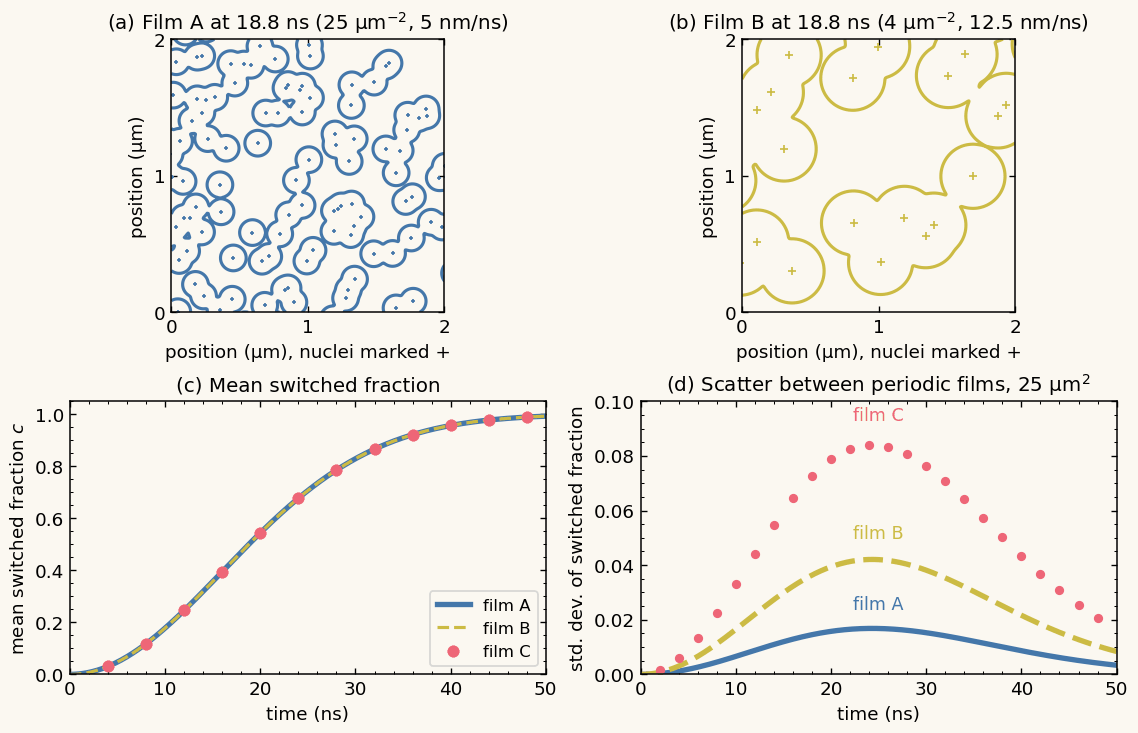

Three model ferroelectric films are switched by a constant voltage. For films A and B, the density of nuclei $N$ and the speed $v$ of the domain walls are printed above the maps. For film C neither is given, but the lower panels contain enough to find both.

**Step 1: one point in the film.** All nuclei start at time $t=0$, at random places, and each grows as a circle of radius $r=vt$. Circles that meet merge. A point is still unswitched only if no nucleus lies within $r$ of it. A disc of that radius contains $\pi N r^2$ nuclei on average, and for randomly placed nuclei the chance that it contains none is $e^{-\pi N r^2}$. The mean switched fraction is therefore

$$c(t)=1-e^{-\pi N v^2t^2}.$$

**Step 2: why panel (c) shows a single curve.** Density and speed enter only as the product $Nv^2$. In units of µm⁻² (nm/ns)², film A has $25\times5^2=625$ and film B has $4\times12.5^2=625$. Film C's points lie on the same curve, so its product is also 625. That is one equation for two unknowns: few fast domains or many slow ones would give the same mean.

**Step 3: what differs in the maps.** The typical distance between nuclei is $1/\sqrt N$, which is 0.2 µm in A and 0.5 µm in B. The circle radii at equal times differ by the same factor, 2.5. Statistically, then, panel (b) is panel (a) seen through a magnifying glass. Magnification leaves the mean fraction alone, but it changes how many independent pieces of pattern fit into a film of fixed area.

**Step 4: from pieces to scatter.** Two points more than $2r$ apart have separate discs around them, so their fates are independent. A film thus behaves like a collection of independent patches, and the scatter of an average over $M$ patches falls as $1/\sqrt M$. At a given time all three films are magnified copies of one pattern, so $M$ is proportional to the number of nuclei in the film. With the area fixed at 25 µm²,

$$\text{standard deviation}\propto\frac{1}{\sqrt N}.$$

Films A and B test this. The rule predicts a ratio of $\sqrt{25/4}=2.5$ between their curves in panel (d), and the maxima, about 0.042 and 0.017, agree.

**Step 5: the shape in time.** The scatter vanishes at the start, when every film is unswitched, and fades at the end, when nearly all of every film has switched. The maximum comes between, at the same time for all three films. Follow that time up to panel (c): the films are by then well past half switched. A single point is most uncertain at exactly one half, but the patches that share a common fate are still growing at that moment. Fewer independent patches means more scatter, and this pushes the maximum later.

**Step 6: the hidden density.** Read the height of the highest salmon point in panel (d) and divide it by the maximum of the dashed curve. Call the result $q$. Since the scatter goes as $1/\sqrt N$,

$$N_C=\frac{4\ \text{µm}^{-2}}{q^2}.$$

Your reading should give a density close to 1 µm⁻². The product from step 2 then supplies the speed:

$$v_C=\sqrt{\frac{625}{1}}\ \text{nm/ns}=25\ \text{nm/ns}.$$

A map of film C, drawn like the two above, would hold only about four nuclei on average. At 18.8 ns each would have a circle of radius 0.47 µm.

The mean curve fixed $Nv^2$, and the scatter separated the two factors. The same method could be tried on a set of real capacitors, provided that their nuclei start together and their walls share one speed. If the wall speed also varied from one capacitor to the next, that would add scatter of its own, and the density deduced this way would come out too low.